QUESTION: How much of the gallium in a directionally frozen silicon ingot ends up dissolved in the crystal?

A crucible holds 100 kg of silicon with gallium mixed in. The atom fraction of gallium in the starting melt is x₀ = 4 × 10⁻⁵. The charge freezes from one end to the other. The melt stays fully mixed, nothing diffuses in the solid, and the segregation coefficient is k = x_s/x_L = 0.008, where x_s and x_L are the gallium atom fractions in the solid and in the melt at the freezing front.

The phase diagram is a model. The coefficient k stays constant until the melt reaches an assumed limiting atom fraction x_E = 0.1. From then on the remaining melt freezes at unchanged composition, as a mixture of silicon grains and a gallium-rich solid.

What share of the gallium is dissolved in the silicon crystal that grows before this limit, and what is the mean gallium fraction in that crystal?

My attempt below is WRONG. Which line fails, and by how much does it put the answer off? Here g is the fraction of all atoms of the charge that has already frozen.

WRONG ATTEMPT

(W1) The gallium balance gives x_s(g) = k x₀ (1 − g)^(k−1).

(W2) The ingot runs from g = 0 to g = 1, so the dissolved gallium, per atom of the charge, is ∫₀¹ x_s dg.

(W3) The integral is x₀ [−(1 − g)^k] taken from 0 to 1, which equals x₀.

(W4) Wrong result: all the gallium is dissolved in the crystal, and its mean atom fraction there is x₀ = 4 × 10⁻⁵.

ANSWER

The line that fails is W2. It carries W1 through to g = 1, although W1 ends where the melt reaches x_E. In your model the crystal takes up 6.11 % of the gallium, so W4 overstates the mean gallium fraction by a factor of 16.3.

1. The symptom

Put a point close to the end into W1. At 1 − g = 10⁻⁸ it gives

x_s = 27.6.

An atom fraction cannot exceed 1. The point cannot be dismissed as smaller than an atom either: the unfrozen part still contains 2.14 × 10¹⁹ atoms.

A second symptom shows how much of the integral comes from this forbidden region. According to W1, the share of the gallium that lies beyond a position g is (1 − g)^k. Set this equal to 1/2:

1 − g = 2^(−1/k) = 2.35 × 10⁻³⁸.

The charge has 2.14 × 10²⁷ atoms in total, so this last piece would amount to 5.04 × 10⁻¹¹ atoms, far less than one. Half of the gallium, 4.29 × 10²² atoms, would have to sit inside it. The integral in W3 is finite and correctly evaluated, yet half of its value comes from a piece of ingot that does not exist.

2. The faulty line

W1 rests on x_s = k x_L with constant k. Your model grants this up to x_L = x_E and no further. W2 uses it all the way to g = 1, where (1 − g)^(k−1) diverges because k < 1.

The total does not reveal the slip. W3 returns x₀, which is the amount of gallium put in, so the books appear to balance. They also balance in the correct account below. The two accounts differ in where the gallium sits: W2 enters all of it as dissolved in the crystal, while most of it is in the melt that freezes last.

3. The mended derivation

Let m = 1 − g be the fraction of the atoms that is still liquid. Per atom of the charge, the melt contains x_L m of gallium. When the liquid fraction changes by dm (negative during freezing), the gallium in the melt changes by

d(x_L m) = k x_L dm.

Expand the left side and collect terms:

m dx_L = (k − 1) x_L dm.

With x_L = x₀ at m = 1 the solution is

x_L = x₀ (1 − g)^(k−1),
x_s = k x₀ (1 − g)^(k−1), for g < g_E.

This is the normal-freezing, or Scheil, equation. If melt and solid have the same constant number of atoms per volume, multiplying by that number turns it into C_s = k C₀ (1 − g)^(k−1) for concentrations, with g as the frozen volume fraction.

The end point g_E follows from x_L = x_E:

m_E = 1 − g_E = (x₀/x_E)^(1/(1−k)) = 3.76 × 10⁻⁴.

So W1 covers all but 0.0376 % of the ingot. Now integrate up to g_E instead of 1 and divide by x₀. The dissolved share is

S = 1 − m_E^k = 1 − (x₀/x_E)^(k/(1−k)) = 6.11 %.

The mean gallium fraction in this crystal is

x_mean = x₀ S/(1 − m_E) = 2.45 × 10⁻⁶.

The rest of the gallium is in the last melt. Its amount per atom of the charge is x_E m_E = x₀ m_E^k, which is 93.9 % of x₀. The two shares add up to the whole.

Do the silicon grains in the last-frozen mixture change the picture? They form from a melt at x_E, so their gallium fraction is k x_E = 8.00 × 10⁻⁴. They make up at most the whole residue, so they dissolve at most a fraction k of the residue's gallium. Counting them as well, the dissolved share is at most

S + k (1 − S) = 6.87 %.

4. Why so little gets in

The gallium remaining in the melt is proportional to m^k. Each time the melt shrinks to a tenth, it keeps a factor 10^(−k) = 0.982 of its gallium and gives up 1.83 % of what it had. From the start to the limit there are log₁₀(1/m_E) = 3.43 such steps. Taking the integral to g = 1 adds infinitely many further steps, and these bring the share up to the whole.

The plot below shows the share of the gallium taken up by the crystal against the liquid fraction m, for k = 0.008, x₀ = 4 × 10⁻⁵ and x_E = 0.1; freezing runs from right to left. The mended share stops at 6.11 % when the melt reaches x_E. W1 continued past that point climbs so slowly that it stands at only 39.6 % when a single atom of melt is left.

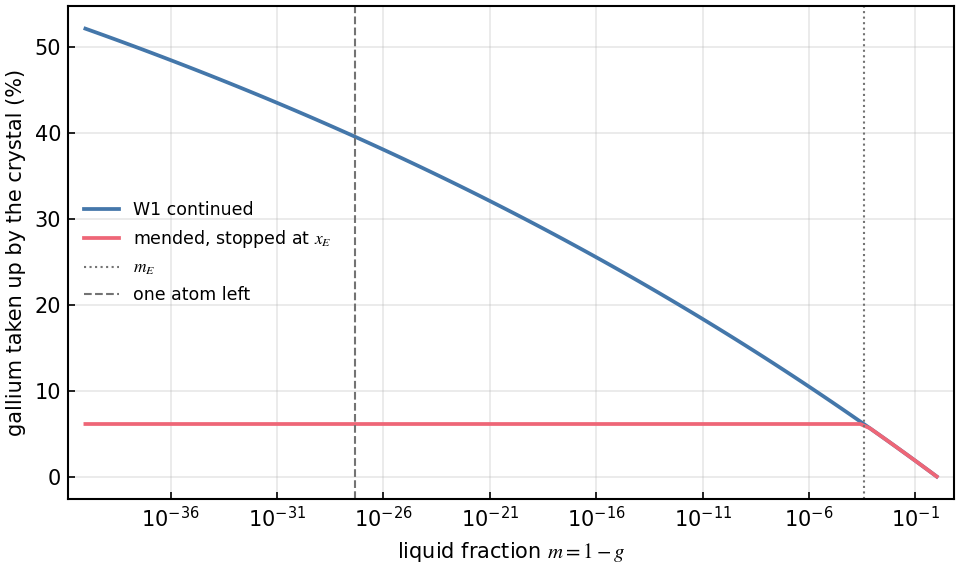

This also tells you when W1 is safe. If you cut the crystal at g = 0.9, you are below g_E, and the part you keep holds 1 − (1 − g)^k = 1.83 % of the gallium. The value of x_E does not enter that number.

5. The size of the error

Dissolved share of the gallium:
wrong: all of it
mended: 6.11 %

Mean gallium fraction in the crystal:
wrong: 4 × 10⁻⁵
mended: 2.45 × 10⁻⁶
wrong divided by mended: 16.3

Local value at 1 − g = 10⁻⁸:
wrong: 27.6
mended, in the silicon grains: 8.00 × 10⁻⁴
wrong divided by mended: 3.45 × 10⁴

The mended numbers depend on the assumed x_E. Here is the share S for other limits, with k constant up to each of them:

x_E = 0.01: S = 4.36 %
x_E = 0.1: S = 6.11 %
x_E = 1: S = 7.84 %

S grows with x_E, and an atom fraction cannot exceed 1, so the last line is an upper bound for every limit you could assume. Even with the grains of the residue included, the dissolved share stays below k + (1 − k) S(x_E = 1) = 8.58 %. For your x₀ and k, then, the conclusion that less than a tenth of the gallium dissolves does not hinge on the choice of x_E.

6. If gallium also evaporates

The same slip can return in the version with evaporation. Let gallium leave the melt through a constant free surface A at the rate k_ev A C_L, where C_L is the number of gallium atoms per volume of melt and k_ev is a velocity. Let freezing consume melt volume at a constant positive rate dV/dt. Take the total number of atoms per volume of melt as constant, and let the melt shrink by freezing alone. For each atom that freezes, the melt then loses k x_L gallium atoms to the crystal and β x_L to the gas, with

β = k_ev A/(dV/dt).

The balance becomes d(x_L m) = (k + β) x_L dm, and therefore

x_s = k x₀ (1 − g)^(k − 1 + β).

If β < 1 − k, the exponent is negative and the melt still enriches until it reaches x_E. This happens at

m_E = (x₀/x_E)^(1/(1−k−β)).

Up to that moment the crystal has taken up the share

S = [k/(k + β)] [1 − m_E^(k+β)],

and the gas has taken β/k times as much. If β > 1 − k, the exponent is positive, the melt becomes poorer in gallium, and the limit x_E is not reached.

For an example, take a straight-walled crucible whose free melt surface has the same area as the freezing front. Then dV/dt = A v, where v is the rate at which the melt depth is consumed, and β = k_ev/v. With assumed values k_ev = 2 × 10⁻⁸ m/s and v = 3 × 10⁻⁶ m/s, β = 0.00667. The crystal takes up 6.00 % of the gallium and the gas 5.00 % before the limit is reached. Integrating to g = 1 would instead give the crystal k/(k + β) = 54.5 %.

For β < 1 − k the repair is the same as without evaporation: find g_E from x_L = x_E first, stop the integral there, and enter the gallium left in the melt as a separate item.